# Cooling of a short signal line by its end vias

A current heats a metal line along its whole length. The heat has two ways out: sideways through the dielectric to the substrate, and lengthwise through the metal to the vias at the two ends. This tutorial derives the temperature along such a line. With both ends held at the substrate temperature and with constant resistivity, the largest rise above the substrate is

$$\Delta T_{\rm peak}=\Delta T_{\rm long}\left[1-\frac{1}{\cosh\left(L/2\lambda\right)}\right],\qquad \lambda=\sqrt{KAR_{\rm th}} .$$

Here $L$ is the length of the line, $A$ its cross-section and $K$ the thermal conductivity of the metal. $R_{\rm th}$ is the thermal resistance of the dielectric times the length of line, and $\Delta T_{\rm long}$ is the rise of an infinitely long line that carries the same current.

## 1. Premises and conventions

The line is straight and has a constant cross-section. The coordinate $x$ runs along it from the midpoint, so that the vias sit at $x=\pm L/2$. The substrate has a uniform, constant absolute temperature $T_0$, and every temperature rise is measured from $T_0$. Heat flow along the line counts as positive in the direction of increasing $x$.

The model has five premises.

1. **One-dimensional line.** The temperature and the current density are uniform over each cross-section. The current $I(t)$ is the same at every $x$.
2. **Constant properties.** The electrical resistivity $\rho$ and the thermal conductivity $K$ are independent of position and temperature. Conduction in the metal obeys Fourier's law, and the heat source is Joule heating.
3. **Local loss through the dielectric.** Each piece of line loses heat to the substrate in proportion to its own temperature rise, with the same coefficient everywhere. The dielectric carries no heat parallel to the line, and no neighbouring line heats it.
4. **Ideal vias.** Both ends of the line are held at $T_0$.
5. **Steady or periodic operation.** The current is constant or periodic, and the temperature is constant or repeats with the same period. Heat is stored in a constant heat capacity $C$ per unit length, which is at the temperature of the line.

Premise 3 defines $R_{\rm th}$. A piece of length $\ell$ at a uniform rise $\theta$ loses the power $\theta\ell/R_{\rm th}$. Its thermal resistance to the substrate is therefore $R_{\rm th}/\ell$, in K/W, and $R_{\rm th}$ itself has the unit K·m/W. Doubling the length halves the resistance, because the two halves conduct in parallel.

To tie $R_{\rm th}$ to a geometry, let the heat cross a dielectric slab of thickness $t_d$ and conductivity $K_d$, flowing uniformly through an effective width $w_d$. Fourier's law gives the power $K_dw_d\ell\,\theta/t_d$ for the piece of length $\ell$. Comparison with the definition yields

$$R_{\rm th}=\frac{t_d}{K_dw_d}. \tag{1}$$

The derivation below uses $R_{\rm th}$ as a single constant, so it holds for any cross-sectional geometry that satisfies premise 3.

## 2. Heat balance of a slice

Let $\vartheta(x,t)$ be the instantaneous rise, and consider the slice between $x$ and $x+\delta x$. Four terms enter its energy balance.

**Generation.** The slice has the electrical resistance $\rho\,\delta x/A$. By Joule's law it receives the power $I^2\rho\,\delta x/A$.

**Conduction along the metal.** By Fourier's law the heat flow through a cross-section is

$$Q(x,t)=-KA\,\frac{\partial\vartheta}{\partial x}. \tag{2}$$

The slice gains $Q(x,t)$ through its left face and loses $Q(x+\delta x,t)$ through its right face. Since $KA$ is constant, the net gain is $KA\,(\partial^2\vartheta/\partial x^2)\,\delta x$ to first order in $\delta x$.

**Loss through the dielectric.** By premise 3 the slice loses $\vartheta\,\delta x/R_{\rm th}$.

**Storage.** By premise 5 its stored heat grows at the rate $C\,(\partial\vartheta/\partial t)\,\delta x$.

Conservation of energy sets the storage rate equal to the gains minus the loss. Dividing by $\delta x$ and letting $\delta x\to0$ gives

$$C\frac{\partial\vartheta}{\partial t}=KA\frac{\partial^2\vartheta}{\partial x^2}-\frac{\vartheta}{R_{\rm th}}+\frac{\rho I^2(t)}{A}. \tag{3}$$

Now average Eq. (3) over one period, and write $\theta(x)$ for the average of $\vartheta$. The left side averages to zero, because $\vartheta$ returns to its starting value after a period. The coefficients on the right are constant, so the average passes through them and through the derivatives in $x$. The average of $I^2$ is by definition the square of the root-mean-square current $I_{\rm rms}$. The result is

$$KA\,\theta''-\frac{\theta}{R_{\rm th}}+q=0,\qquad q=\frac{\rho I_{\rm rms}^2}{A}, \tag{4}$$

where a prime on $\theta$ denotes $d/dx$ and $q$ is the mean power generated per unit length. Premise 4 supplies the boundary conditions

$$\theta(-L/2)=\theta(L/2)=0. \tag{5}$$

For a constant current, $\theta$ is the rise at every instant. For a periodic signal it is the rise averaged over a period, and "peak" below means the maximum of this average along the line. A signal made of rectangular pulses of magnitude $I_p$, which flow for a total fraction $r$ of the period, has $I_{\rm rms}=I_p\sqrt r$. The sign of the pulses drops out on squaring, so a signal with zero mean current still heats the line.

## 3. The temperature scale and the length scale

In an infinitely long line with a uniform temperature, $\theta''=0$, and all the heat generated in a slice leaves through the dielectric. Equation (4) then gives

$$\Delta T_{\rm long}=qR_{\rm th}=\frac{\rho I_{\rm rms}^2R_{\rm th}}{A}=\rho j^2AR_{\rm th}, \tag{6}$$

where $j=I_{\rm rms}/A$ is the root-mean-square current density. This rise does not contain $K$, since no heat flows along a line of uniform temperature.

Multiplying Eq. (4) by $R_{\rm th}$ and using Eq. (6) brings it to the form

$$\lambda^2\theta''-\theta=-\Delta T_{\rm long},\qquad \lambda=\sqrt{KAR_{\rm th}}. \tag{7}$$

The product $KA$ has the unit W·m/K and $R_{\rm th}$ has the unit K·m/W, so $\lambda$ is a length. We call it the thermal healing length.

Its meaning follows from comparing the two heat paths for a piece of length $\ell$. The resistance along the metal is $\ell/(KA)$ and grows with $\ell$. The resistance through the dielectric is $R_{\rm th}/\ell$ and falls with $\ell$. The two are equal when $\ell^2=KAR_{\rm th}$, that is, at $\ell=\lambda$. For a shorter piece the metal is the path of lower resistance, and for a longer piece the dielectric is.

The distance from the midpoint to either via, measured in healing lengths, is

$$u=\frac{L}{2\lambda}. \tag{8}$$

A line is thermally short when $u\ll1$ and thermally long when $u\gg1$.

## 4. The temperature profile and its peak

**General solution.** Equation (7) is linear and of second order. The constant $\Delta T_{\rm long}$ is a particular solution. The functions $\cosh(x/\lambda)$ and $\sinh(x/\lambda)$ are independent solutions of the homogeneous equation, since each reproduces itself, divided by $\lambda^2$, when differentiated twice. Every solution therefore has the form

$$\theta(x)=\Delta T_{\rm long}+a\cosh\frac{x}{\lambda}+b\sinh\frac{x}{\lambda} \tag{9}$$

with constants $a$ and $b$.

**Boundary conditions.** The hyperbolic cosine is even and the hyperbolic sine is odd. Inserting $x=\pm L/2$ into Eq. (9) turns Eq. (5) into

$$\Delta T_{\rm long}+a\cosh u+b\sinh u=0,$$

$$\Delta T_{\rm long}+a\cosh u-b\sinh u=0.$$

Subtracting gives $2b\sinh u=0$. Because $\sinh u>0$ for $L>0$, it follows that $b=0$: the profile is symmetric about the midpoint. Adding gives $a=-\Delta T_{\rm long}/\cosh u$. Both constants are fixed, so the solution is unique:

$$\theta(x)=\Delta T_{\rm long}\left[1-\frac{\cosh(x/\lambda)}{\cosh u}\right]. \tag{10}$$

The first term in the bracket is the heating of the infinite line. The second is the cooling by the vias, which cancels the first at the ends and weakens toward the middle.

**Location of the maximum.** The slope of the profile is

$$\theta'(x)=-\frac{\Delta T_{\rm long}}{\lambda}\,\frac{\sinh(x/\lambda)}{\cosh u}. \tag{11}$$

For a nonzero current it is positive for $x<0$ and negative for $x>0$. The temperature thus climbs from each via to a single maximum at $x=0$. The magnitude of the slope grows with $|x|$ and is largest at the vias, where it equals $(\Delta T_{\rm long}/\lambda)\tanh u$.

**Peak rise.** Setting $x=0$ in Eq. (10) and using $\cosh0=1$ gives the result:

$$\boxed{\Delta T_{\rm peak}=\Delta T_{\rm long}\,f(u),\qquad f(u)=1-\frac{1}{\cosh u},\qquad u=\frac{L}{2\sqrt{KAR_{\rm th}}}} \tag{12}$$

It holds under premises 1 to 5 for every length $L>0$. The factor $f$ tends to zero as $u\to0$ and to one as $u\to\infty$, and its derivative

$$\frac{df}{du}=\frac{\tanh u}{\cosh u} \tag{13}$$

is positive. At a fixed current, the peak therefore rises steadily with length and stays below $\Delta T_{\rm long}$. The current does not appear in $u$, so the vias remove the same fraction of the long-line rise at every current.

## 5. Long lines and short lines

### The long line

Let $y=L/2-x$ be the distance from the right-hand via. The addition theorem for the hyperbolic cosine gives

$$\frac{\cosh(x/\lambda)}{\cosh u}=\cosh\frac{y}{\lambda}-\tanh u\,\sinh\frac{y}{\lambda}.$$

As $u\to\infty$ at fixed $y$, $\tanh u\to1$ and the right side becomes $e^{-y/\lambda}$. Near the via the profile is then

$$\theta=\Delta T_{\rm long}\left(1-e^{-y/\lambda}\right). \tag{14}$$

The cooling by a via decays exponentially with distance, and $\lambda$ is its decay length.

According to Eq. (12), the peak falls short of $\Delta T_{\rm long}$ by the fraction $1/\cosh u$. This fraction is at most a chosen tolerance $\varepsilon$, with $0<\varepsilon<1$, when $\cosh u\ge1/\varepsilon$. The long-line value is thus within that tolerance for

$$L\ge L_\varepsilon=2\lambda\,\operatorname{arcosh}\frac{1}{\varepsilon}. \tag{15}$$

### The short line

For small $u$, inverting the series $\cosh u=1+u^2/2+u^4/24+\dots$ gives

$$f(u)=\frac{u^2}{2}-\frac{5u^4}{24}+\dots$$

Keep the leading term and insert $u^2=L^2/(4KAR_{\rm th})$ and $\Delta T_{\rm long}=qR_{\rm th}$. The dielectric resistance cancels, and the peak tends to

$$\Delta T_{\rm short}=\Delta T_{\rm long}\frac{u^2}{2}=\frac{qL^2}{8KA}=\frac{\rho j^2L^2}{8K}=\frac{V^2}{8\rho K}. \tag{16}$$

Here $V=\rho jL$ is the root-mean-square voltage between the ends. The same value follows from Eq. (4) with the dielectric term removed. Integrating $KA\theta''=-q$ twice with the conditions (5) gives the parabola $\theta=q(L^2/4-x^2)/(2KA)$, whose maximum is Eq. (16). In this limit the peak grows as the square of the length, and the voltage and the two metal properties determine it.

### Bounds for any length

For $u>0$ we have $\tanh u<u$ and $\cosh u>1$, so Eq. (13) gives $df/du<u$. Integrating from zero yields $f<u^2/2$, which means $\Delta T_{\rm peak}<\Delta T_{\rm short}$.

All terms of the series of $\cosh u$ are positive, so $\cosh u>1+u^2/2$. Inserting this in Eq. (12) yields $f>(u^2/2)/(1+u^2/2)$. Multiplying by $\Delta T_{\rm long}$ and collecting the inequalities gives

$$\left(\frac{1}{\Delta T_{\rm long}}+\frac{1}{\Delta T_{\rm short}}\right)^{-1}<\Delta T_{\rm peak}<\min\left(\Delta T_{\rm long},\Delta T_{\rm short}\right). \tag{17}$$

Each heat path taken alone overestimates the peak. Combining the two values like parallel resistors underestimates it.

## 6. Where the heat goes

The line generates the mean power $P=qL$. The mean heat flow into the right-hand via follows from Eqs. (2) and (11) at $x=L/2$:

$$Q_{\rm via}=\frac{KA\,\Delta T_{\rm long}}{\lambda}\tanh u=q\lambda\tanh u. \tag{18}$$

The last step uses $KA\,\Delta T_{\rm long}=KAR_{\rm th}\,q=\lambda^2q$. By symmetry the left-hand via takes the same amount. In a long line $\tanh u\to1$, so each via removes the heat generated in one healing length. The share of the total power that the two vias remove is

$$\eta=\frac{2Q_{\rm via}}{qL}=\frac{\tanh u}{u}. \tag{19}$$

It tends to one for a short line and to $2\lambda/L$ for a long line.

The loss through the dielectric follows from the mean rise along the line. The integral of $\cosh(x/\lambda)$ from $-L/2$ to $L/2$ is $2\lambda\sinh u$, so Eq. (10) gives

$$\Delta T_{\rm mean}=\frac1L\int_{-L/2}^{L/2}\theta\,dx=\Delta T_{\rm long}\left(1-\frac{\tanh u}{u}\right). \tag{20}$$

By premise 3 the dielectric carries $L\,\Delta T_{\rm mean}/R_{\rm th}=qL(1-\eta)$. Adding the via flow $qL\eta$ returns $qL$, as conservation of energy requires.

## 7. Consequences for design

### Current allowed by a temperature limit

Suppose the peak rise must not exceed a limit $\Delta T_{\rm lim}$. Inserting Eq. (6) into Eq. (12) and solving for the current gives the largest allowed root-mean-square value:

$$I_{\rm max}=\frac{I_{\rm long}}{\sqrt{f(u)}},\qquad I_{\rm long}=\sqrt{\frac{A\,\Delta T_{\rm lim}}{\rho R_{\rm th}}}. \tag{21}$$

$I_{\rm long}$ is the current allowed in an infinite line. Since $f<1$, a line of finite length can carry more at the same peak temperature. The bound $\Delta T_{\rm peak}<\Delta T_{\rm short}$ also gives a sufficient condition that needs no knowledge of the dielectric: the limit is met whenever $jL\le\sqrt{8K\,\Delta T_{\rm lim}/\rho}$.

### Sensitivity to the parameters

Define the logarithmic slope of $f$. Equations (12) and (13) give

$$s=\frac{u}{f}\frac{df}{du}=\frac{u\tanh u}{\cosh u-1}.$$

Now $\ln\Delta T_{\rm peak}=\ln q+\ln R_{\rm th}+\ln f(u)$, and $u$ is proportional to $L\,K^{-1/2}R_{\rm th}^{-1/2}$. At fixed $q$ and $A$ the chain rule yields

$$\frac{\partial\ln\Delta T_{\rm peak}}{\partial\ln L}=s,\qquad \frac{\partial\ln\Delta T_{\rm peak}}{\partial\ln K}=-\frac s2,\qquad \frac{\partial\ln\Delta T_{\rm peak}}{\partial\ln R_{\rm th}}=1-\frac s2. \tag{22}$$

For a short line $s\to2$: the peak varies as $1/K$ and the dielectric drops out. For a long line $s\to0$: the peak varies as $R_{\rm th}$ and the metal conductivity drops out.

### Atomic diffusivity for electromigration

Add the premise that the atomic diffusivity has the Arrhenius form $D=D_0\exp(-E_a/k_BT)$, with a constant prefactor $D_0$, a constant activation energy $E_a>0$ and the Boltzmann constant $k_B$. Take a constant current, so that $T_0+\theta$ is the temperature at every instant. Self-heating then multiplies the local diffusivity by

$$F(\theta)=\frac{D(T_0+\theta)}{D(T_0)}=\exp\left[\frac{E_a\,\theta}{k_BT_0\,(T_0+\theta)}\right]. \tag{23}$$

$F$ increases with $\theta$, so it runs from one at the vias to $F(\Delta T_{\rm peak})$ at the midpoint. Treating the line as infinite overstates its largest diffusivity by the factor $F(\Delta T_{\rm long})/F(\Delta T_{\rm peak})$.

## 8. Vias with a thermal resistance

Now replace premise 4. Let each end be joined to the substrate through a thermal resistance $R_v$, in K/W, in which no heat is generated or stored. The heat that arrives at an end must pass through this resistance, so

$$\mp KA\,\theta'(\pm L/2)=\frac{\theta(\pm L/2)}{R_v}. \tag{24}$$

The general solution (9) still applies. Define $\beta=KAR_v/\lambda$, the ratio of $R_v$ to the resistance of one healing length of metal. The two conditions (24) become

$$\Delta T_{\rm long}+a(\cosh u+\beta\sinh u)\pm b(\sinh u+\beta\cosh u)=0.$$

Subtracting again gives $b=0$, and adding gives $a=-\Delta T_{\rm long}/(\cosh u+\beta\sinh u)$. The rises at the midpoint and at the ends are

$$\theta(0)=\Delta T_{\rm long}\left[1-\frac{1}{\cosh u+\beta\sinh u}\right],\qquad \theta(\pm L/2)=\frac{\Delta T_{\rm long}\,\beta\sinh u}{\cosh u+\beta\sinh u}. \tag{25}$$

At $\beta=0$ the peak reduces to Eq. (12). It increases with $\beta$ and tends to $\Delta T_{\rm long}$ as $\beta\to\infty$, where the ends are insulated. Equation (12) is therefore the lowest peak that such vias can produce, and $\Delta T_{\rm long}$ is the upper bound.

## 9. Numerical illustration: a cobalt line of 1 µm

A cobalt signal line of length 1 µm lies over a substrate at 373 K. It carries pulses of alternating sign and magnitude 0.4 mA, which flow for a fraction 0.25 of the period, so that $I_{\rm rms}$ is 0.200 mA. We represent the line by a model with the assumed parameters below. All the results belong to this model and are not measured properties of cobalt.

| Assumed parameter | Value |
|---|---|
| Line width | 20 nm |
| Line height | 40 nm |
| Resistivity $\rho$ | 2 × 10⁻⁷ Ω·m |
| Metal conductivity $K$ | 40 W/(m·K) |
| Dielectric thickness $t_d$ | 100 nm |
| Effective width $w_d$ | 50 nm |
| Dielectric conductivity $K_d$ | 1 W/(m·K) |

**Scales.** The cross-section is 800 nm² and the current density $j$ is 2.50 × 10⁷ A/cm². Equation (1) gives an $R_{\rm th}$ of 2 K·m/W, and Eq. (4) gives a heat generation of 10 W/m. By Eq. (6) an infinite line would rise by 20 K. By Eq. (7) the healing length is 253 nm, so $u$ is 1.98.

**Peak.** The value of $\cosh u$ is 3.68, and the factor $f$ is 0.728. Equation (12) gives a peak rise of **14.6 K**. The short-line formula (16) gives 39.1 K, and the lower bound in Eq. (17) is 13.2 K. For a tolerance $\varepsilon$ of 0.1, Eq. (15) requires a length of 1.51 µm, so this line is too short to be treated as infinite at that tolerance.

The exact peak rise of Eq. (12) is compared in the figure with the two bounds of Eq. (17) as the length varies, with $I_{\rm rms}$ held at 0.200 mA and $\lambda$ at 253 nm. The peak grows as $L^2$ in a short line and levels off at the $\Delta T_{\rm long}$ of 20 K in a long one, staying between the bounds throughout. The upper bound is loosest at the length of 0.716 µm, where the short-line and long-line formulas cross, while the lower bound stays close to the exact curve at every length.

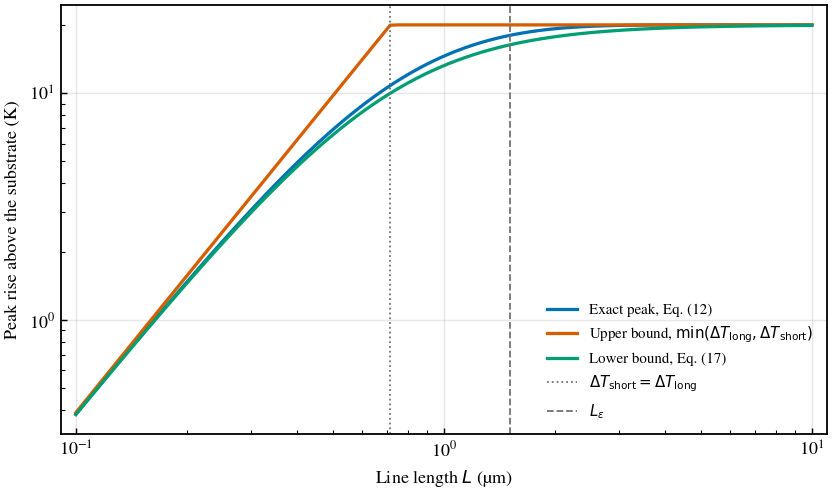

**Heat flow.** The line generates 10 µW, of which each via removes 2.43 µW. Together the vias take a share $\eta$ of 0.487, about half. The mean rise is 10.3 K. The three sensitivities of Eq. (22) are 0.710 for the length, −0.355 for the metal conductivity and 0.645 for the dielectric resistance.

**Length.** With the current and the other parameters unchanged, the peak depends on length as follows.

| $L$ (µm) | $u$ | $f(u)$ | Peak rise (K) | Via share $\eta$ |
|---|---|---|---|---|
| 0.25 | 0.494 | 0.111 | 2.22 | 0.926 |
| 1 | 1.98 | 0.728 | 14.6 | 0.487 |
| 3 | 5.93 | 0.995 | 19.9 | 0.169 |

**Allowed current.** For a limit of 5 K on the peak rise, Eq. (21) allows 0.117 mA in the 1 µm line, against 0.100 mA in an infinite line.

**Diffusivity.** Take an assumed activation energy of 1 eV and a constant current equal to $I_{\rm rms}$. Equation (23) gives a factor of 3.22 at the midpoint, against 4.87 for the infinite line. Ignoring the vias overstates the largest diffusivity by a factor of 1.51.

**Via resistance.** With an assumed $R_v$ of 3.0 × 10⁶ K/W at each end, $\beta$ is 0.379. By Eq. (25) the ends rise by 5.35 K and the midpoint by 16.0 K. This peak lies between the 14.6 K of the line with ideal vias and the 20 K of the infinite line.